Inferring the rate constant of unrepeated wiring from bundle data

The problem

Three bundles of straight model metal lines represent local copper wiring of length L = 100 µm. A bundle holds N equal wires, each of cross-section a, so its total conductor cross-section is A = Na. Each wire runs in its own grounded enclosure of zero resistance. From bundle to bundle, the cross-sections of wire and enclosure are geometrically similar, and the insulator has the same permittivity. Inductance, leakage and coupling between wires are set to zero. The resistivity ρ is taken to be the same in all wires.

An ideal source holds the near end of each wire at 0 or V₀ for one bit interval T. The far end is open and is sampled at the end of the interval. The receiver accepts a 1 if the sample is at least (1 − δ)V₀, and a 0 if it is at most δV₀, with the same unknown δ < 1/2 in all bundles. The measured B is the highest total bit rate of the bundle at which every bit pattern is accepted. R and C are the measured total resistance and capacitance of one wire.

The following data were made for this exercise and rounded as measurements are.

Bundle 1: N = 1, a = 12800 nm², R = 316 Ω, C = 20.1 fF, B = 127 Gbit/s
Bundle 2: N = 4, a = 3200 nm², R = 1240 Ω, C = 19.8 fF, B = 130 Gbit/s
Bundle 3: N = 16, a = 800 nm², R = 5030 Ω, C = 20.2 fF, B = 126 Gbit/s

The standard errors are 1 % in each R, 1 % in each C and 2 % in each B, all independent. The cross-sections share one scale error of standard size 3 %, and the length has a common error of 0.5 %. These two are independent of each other and of the electrical errors.

Find the resistivity ρ, the capacitance per length c, the rate constant K in the single-wire rate K/(RC), and the receiver tolerance δ, with their standard errors.

Step 1. From tolerance to rate constant

Let y = x/L, τ = t/(RC) and u = V/V₀. Ohm's law and charge conservation give

∂u/∂τ = ∂²u/∂y².

For a step applied to an uncharged wire, u = 1 at y = 0, ∂u/∂y = 0 at y = 1, and u = 0 at τ = 0. Expand 1 − u in the modes sin(kₙy) with kₙ = (n + 1/2)π, which meet both end conditions. The coefficients are 2∫₀¹ sin(kₙy) dy = 4/[(2n + 1)π]. At the far end the missing fraction D = 1 − u is therefore

D(τ) = (4/π) Σₙ (−1)ⁿ/(2n + 1) · exp[−(2n + 1)²π²τ/4], n = 0, 1, 2, …

The step response g = 1 − D rises with time. To see this, subtract the solution at τ from the solution at τ + h, with h > 0. The difference obeys the same diffusion equation, has zero drive at y = 0 and zero slope at y = 1, and starts from positive values inside the wire. By the maximum principle it stays positive there and at the open end.

A bit sent j intervals before the present one contributes g((j + 1)T/RC) − g(jT/RC) to the sample if it is a 1, and nothing if it is a 0. These weights are positive and sum to 1. The lowest sample for a present 1 thus follows a long run of 0s and equals 1 − D(T/RC). The highest sample for a present 0 follows a long run of 1s and equals D(T/RC). Since D falls with T, the highest accepted rate per wire has D(T/RC) = δ. Writing this rate as 1/T = K/(RC) gives

δ = D(1/K).

Hence K depends on the tolerance alone, and it is the same for all three bundles.

Step 2. The aspect-ratio limit

With R = ρL/a, C = cL and a = A/N, the total rate is

B = NK/(RC) = KA/(ρcL²).

The number of wires cancels. Splitting A into similar wires keeps c, because enlarging a two-dimensional field pattern by a factor s divides the field by s and multiplies the perimeter by s, so the charge per length at a given voltage is unchanged. If all dimensions, including L, are scaled by s, then A/L² is also unchanged. At fixed K, ρ and c, the total rate is thus set by the ratio A/L².

All three bundles have A = 12800 nm², so the model predicts equal B. Let ⟨B⟩ be the geometric mean of the three rates. The sum of [ln(B/⟨B⟩)]² over the bundles, divided by the squared fractional error of B, is 1.32. Its expected value is 2 for three independent values about their own mean. The sum is below this value, so the scatter is compatible with equal rates.

Step 3. What the rates can and cannot fix

The rates determine the combination

β = K/(ρc) = BL²/A.

Multiplying ρ by any factor and dividing c by it leaves every B as it was. Multiplying K and ρ by the same factor does so too. The rates therefore cannot separate K, ρ and c, and the measured R and C are needed:

ρ = Ra/L, c = C/L, K = βρc = BRC/N.

In the last expression both a and L have cancelled. The three bundles give K = 0.807, 0.798 and 0.800. Geometric means over the bundles give

β = 9.97 × 10¹⁶ s⁻¹
ρ = 40.1 Ω nm
c = 0.200 fF/µm
K = 0.802

Step 4. The tolerance

The terms of D alternate in sign and decrease in size, so cutting the series after the first term makes an error smaller than the second term. At τ = 1/K, the second term relative to the first is (1/3)exp(−2π²/K) = 6.7 × 10⁻¹². To within this fraction,

δ = (4/π) exp[−(π/2)²/K] = 0.0586.

The first term of D starts above the full series but merges with it well before the sampling time τ = 1/K = 1.25. Both are plotted against τ = t/(RC) for a step applied to an uncharged wire. The marked lines, drawn for the inferred K = 0.802, meet on the merged curves, where the missing fraction equals δ.

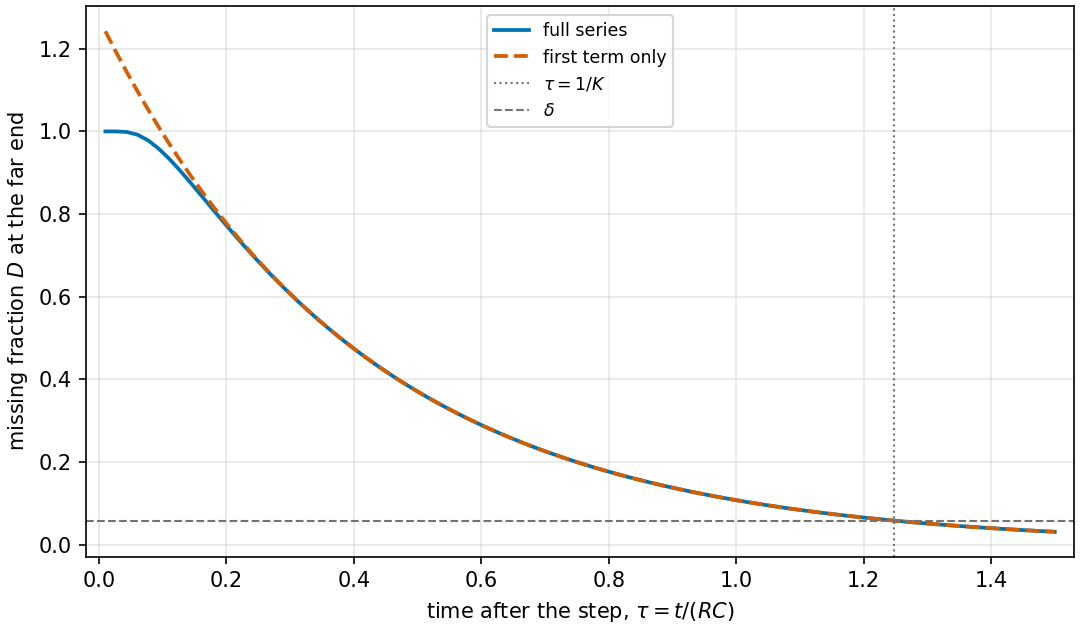

Step 5. How the errors carry through

Let r, q, b, α and λ be the small fractional errors of R, C, B, a and L, with r, q and b averaged over the bundles. To first order, the errors of the logarithms are

Δln β = b − α + 2λ
Δln ρ = r + α − λ
Δln c = q − λ
Δln K = r + q + b

The last line is the sum of the first three. Averaging over three bundles divides the variances of the independent errors by 3, but leaves those of the common errors as they are. With σ_R, σ_C, σ_B, σ_a and σ_L the stated fractional standard errors,

σ²(ln β) = σ_B²/3 + σ_a² + 4σ_L²
σ²(ln ρ) = σ_R²/3 + σ_a² + σ_L²
σ²(ln c) = σ_C²/3 + σ_L²
σ²(ln K) = (σ_R² + σ_C² + σ_B²)/3

The fractional standard errors are 3.4 % for β, 3.1 % for ρ, 0.76 % for c and 1.4 % for K.

Treating β, ρ and c as independent when forming K = βρc would add 2σ_a² + 6σ_L² to the variance of ln K and give 4.6 %. The covariances of the three factors remove exactly this excess. An overestimated cross-section, for example, raises ρ and lowers β by the same fraction.

For the tolerance, differentiate ln δ = ln(4/π) − (π/2)²/K:

Δln δ = [(π/2)²/K] Δln K.

The amplification factor is 3.08, so the fractional standard error of δ is 4.4 %.

Result

ρ = 40.1 ± 1.2 Ω nm
c = 0.200 ± 0.0015 fF/µm
K = 0.802 ± 0.011
δ = 0.0586 ± 0.0026

These values belong to the model lines and the data made for them. An error in the cross-section scale shifts the inferred resistivity but leaves K and δ unchanged, because the electrical data fix K through BRC/N.